# What four levels and three nodes say about a hydrogen stretch

Dear colleague,

Four level energies and the three nodes of one wave function determine the frequency, the reduced mass, the force constant and the rest length of a harmonic stretch. I show this on a model of diatomic hydrogen whose isotopic label is missing. The readings below are made up for the exercise and rounded as data are.

| Level $n$ | Term value $g_n$ (cm⁻¹) |
|---|---|
| 0 | 2558 |
| 1 | 6944 |
| 2 | 11349 |
| 3 | 15762 |

The term values are energies divided by $hc$, counted from an arbitrary zero. The probability density of the state $n=3$ vanishes at the internuclear distances $r_1=$ 0.592 Å, $r_2=$ 0.740 Å and $r_3=$ 0.892 Å. All errors are independent with mean zero. Their standard deviations are $s_g=$ 10 cm⁻¹ for each term value and $s_r=$ 0.003 Å for each node.

## The model behind the readings

Let $x=r-r_e$ be the displacement from the rest length $r_e$, and let $\mu$ be the reduced mass. The model has no rotation, and $x$ runs over the whole line:

$$-\frac{\hbar^2}{2\mu}\psi''+\frac12\mu\omega^2x^2\psi=E\psi .$$

Here $E$ is counted from the bottom of the well. With $\xi=x/l$, $l^2=\hbar/(\mu\omega)$ and $\varepsilon=E/(\hbar\omega)$, put $\psi=h(\xi)\,e^{-\xi^2/2}$. Then

$$h''-2\xi h'+(2\varepsilon-1)h=0 ,$$

and the power series $h=\sum_k a_k\xi^k$ obeys

$$\frac{a_{k+2}}{a_k}=\frac{2k+1-2\varepsilon}{(k+1)(k+2)} .$$

The potential is even, so the even and odd parts of a normalisable solution are themselves normalisable solutions, and each can be examined alone. Suppose one of them is nonzero and its series does not terminate. From

$$\frac{2k+1-2\varepsilon}{(k+1)(k+2)}-\frac{3/2}{k+1}=\frac{k-4-4\varepsilon}{2(k+1)(k+2)}$$

it follows that for $k\ge 4+4\varepsilon$ the coefficient ratio is at least $(3/2)/(k+1)$. The corresponding ratio is $(3/2)/(k+2)$ for $e^{3\xi^2/4}$ and $(3/2)/(k+1)$ for $\xi e^{3\xi^2/4}$. The late coefficients share one sign and fall no faster than those of the comparison function of the same parity. Apart from a polynomial, $|h|$ therefore grows at least as fast as a constant times $e^{3\xi^2/4}$, and $|\psi|$ at least as fast as a constant times $e^{\xi^2/4}$. Such a state cannot be normalised.

The series must therefore stop at some $k=n$, which requires $2\varepsilon=2n+1$. The series of the other parity does not stop at this energy, so its coefficients must be zero. Hence

$$E_n=\hbar\omega\left(n+\tfrac12\right),\qquad n=0,1,2,\dots$$

Scaled to the leading coefficient $2^n$, the polynomial is the Hermite polynomial $H_n$. Rodrigues' formula $H_n=(-1)^n e^{\xi^2}\,d^n e^{-\xi^2}/d\xi^n$ and $n$ integrations by parts give $\int H_n^2e^{-\xi^2}d\xi=2^n n!\sqrt\pi$. The normalised states are

$$\psi_n=\frac{H_n(\xi)\,e^{-\xi^2/2}}{\sqrt{2^n n!\sqrt\pi\,l}} .$$

For $n=3$ the recursion gives $a_3=-\tfrac23a_1$, so $h\propto\xi-\tfrac23\xi^3$. The nodes lie at $\xi=0$ and $\xi=\pm\sqrt{3/2}$.

## From energies to the frequency

Write $w=\omega/(2\pi c)$ for the wavenumber of the oscillator and $g_b$ for the term value of the well's bottom. The model says $g_n=g_b+w(n+\tfrac12)$. Minimising the sum of squared residuals gives

$$w=\frac{3(g_3-g_0)+g_2-g_1}{10},\qquad g_b=\bar g-2w ,$$

where $\bar g$ is the mean of the four readings. The squared weights in $w$ add up to $(9+9+1+1)/100=1/5$, so $\sigma_w=s_g/\sqrt5$. The weights in $w$ add up to zero, so $w$ and $\bar g$ are uncorrelated and $\sigma_b^2=s_g^2\left(\tfrac14+\tfrac45\right)=\tfrac{21}{20}s_g^2$.

The readings yield $w=$ 4401.7 ± 4.5 cm⁻¹ and $g_b=$ 349.9 ± 10.2 cm⁻¹.

## From nodes to the length scale

The nodes obey $r_{1,3}=r_e\mp\sqrt{3/2}\,l$ and $r_2=r_e$. Least squares gives

$$r_e=\frac{r_1+r_2+r_3}{3},\qquad l=\frac{r_3-r_1}{\sqrt6},\qquad \sigma_{r_e}=\sigma_l=\frac{s_r}{\sqrt3} .$$

Thus $r_e=$ 0.7413 ± 0.0017 Å and $l=$ 0.1225 ± 0.0017 Å.

The residuals test the model. Divided by the variance of one reading, the sum of squared residuals has the expected value 2 for the energies (four readings, two parameters) and 1 for the nodes (three readings, two parameters). The sums found are 1.9 and 0.30, both below their expected values.

## Mass, stiffness and their errors

The definition of $l$ and the relation $k_f=\mu\omega^2$ for the force constant give

$$\mu=\frac{\hbar}{2\pi c\,w\,l^2},\qquad k_f=\frac{hc\,w}{l^2} .$$

To first order in the errors,

$$\frac{\delta\mu}{\mu}=-\frac{\delta w}{w}-2\frac{\delta l}{l},\qquad
\frac{\delta k_f}{k_f}=+\frac{\delta w}{w}-2\frac{\delta l}{l} .$$

Since $w$ and $l$ come from independent readings, both relative variances are

$$\left(\frac{\sigma_\mu}{\mu}\right)^2=\left(\frac{\sigma_{k_f}}{k_f}\right)^2=\left(\frac{\sigma_w}{w}\right)^2+4\left(\frac{\sigma_l}{l}\right)^2 .$$

The results are $\mu=$ 0.511 ± 0.014 amu and $k_f=$ 583 ± 16 N/m.

In the relative variance, the nodes contribute 8.0 × 10⁻⁴ and the energies 1.0 × 10⁻⁶. To sharpen the mass, you should therefore improve the node positions first.

The errors of $\mu$ and $k_f$ are linked. Multiplying the two first-order expressions and averaging gives the correlation coefficient

$$\rho=\frac{4(\sigma_l/l)^2-(\sigma_w/w)^2}{4(\sigma_l/l)^2+(\sigma_w/w)^2}=\ \text{0.9974} .$$

A node error moves mass and stiffness together and cancels in $k_f/\mu=\omega^2$. The relative error of that ratio is $2\sigma_w/w=$ 0.0020, against 0.028 for $\mu$ or $k_f$ alone.

The second-order terms of $\mu$ shift its mean by the relative amount $3(\sigma_l/l)^2+(\sigma_w/w)^2$. At the fitted values this is 6.0 × 10⁻⁴, less than a tenth of the relative standard error.

## Restoring the label

Take the atomic masses 1.008 amu for H and 2.014 amu for D as given. A pair of atoms has the reduced mass $m_1m_2/(m_1+m_2)$. I keep a candidate if it lies within three standard errors $\sigma_\mu$ of the inferred mass.

| Candidate | Reduced mass (amu) | Distance from the inferred mass, in $\sigma_\mu$ |
|---|---|---|
| H₂ | 0.504 | 0.5 |
| HD | 0.672 | 11.1 |
| D₂ | 1.007 | 34.3 |

By this rule H₂ stays, while HD and D₂ drop out. The missing label, within the harmonic model and the stated errors, is H₂.

The length scale $l$ is varied in the plot of the reduced mass $\mu=\hbar/(2\pi c\,w\,l^2)$, with $w$ held at its fitted value of 4401.7 cm⁻¹; the horizontal lines mark the three candidates. The point at the fitted $l=$ 0.1225 Å lies close to the H₂ line. The curve reaches the HD line only at the shorter length 0.1068 Å, and the D₂ line at 0.0872 Å.

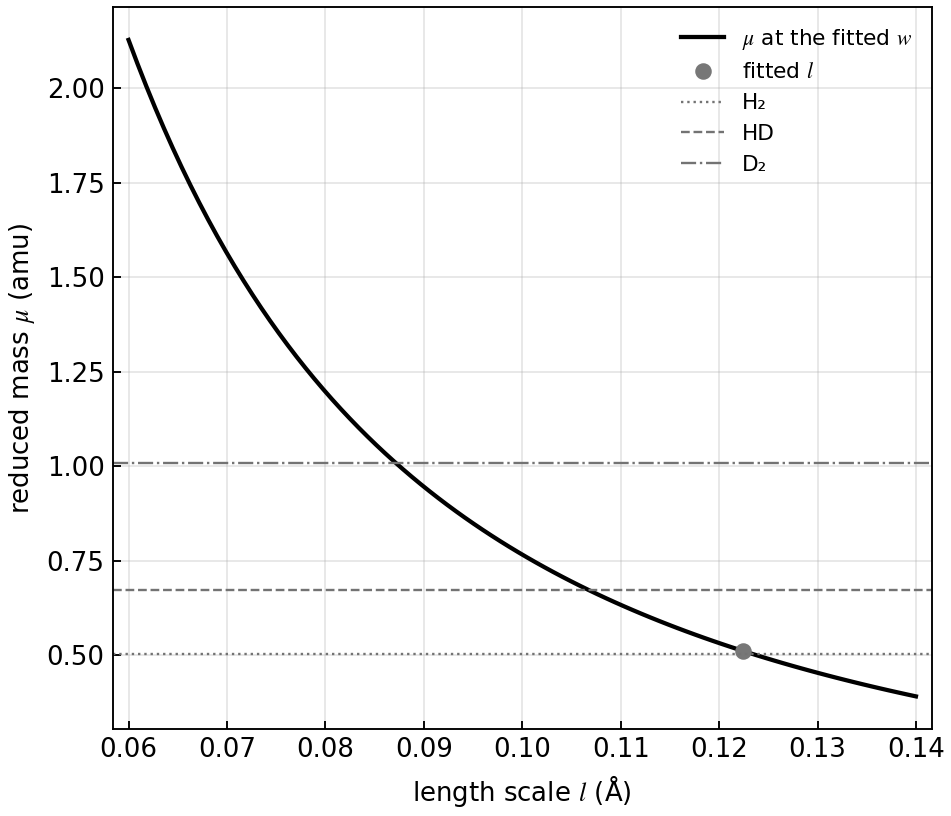

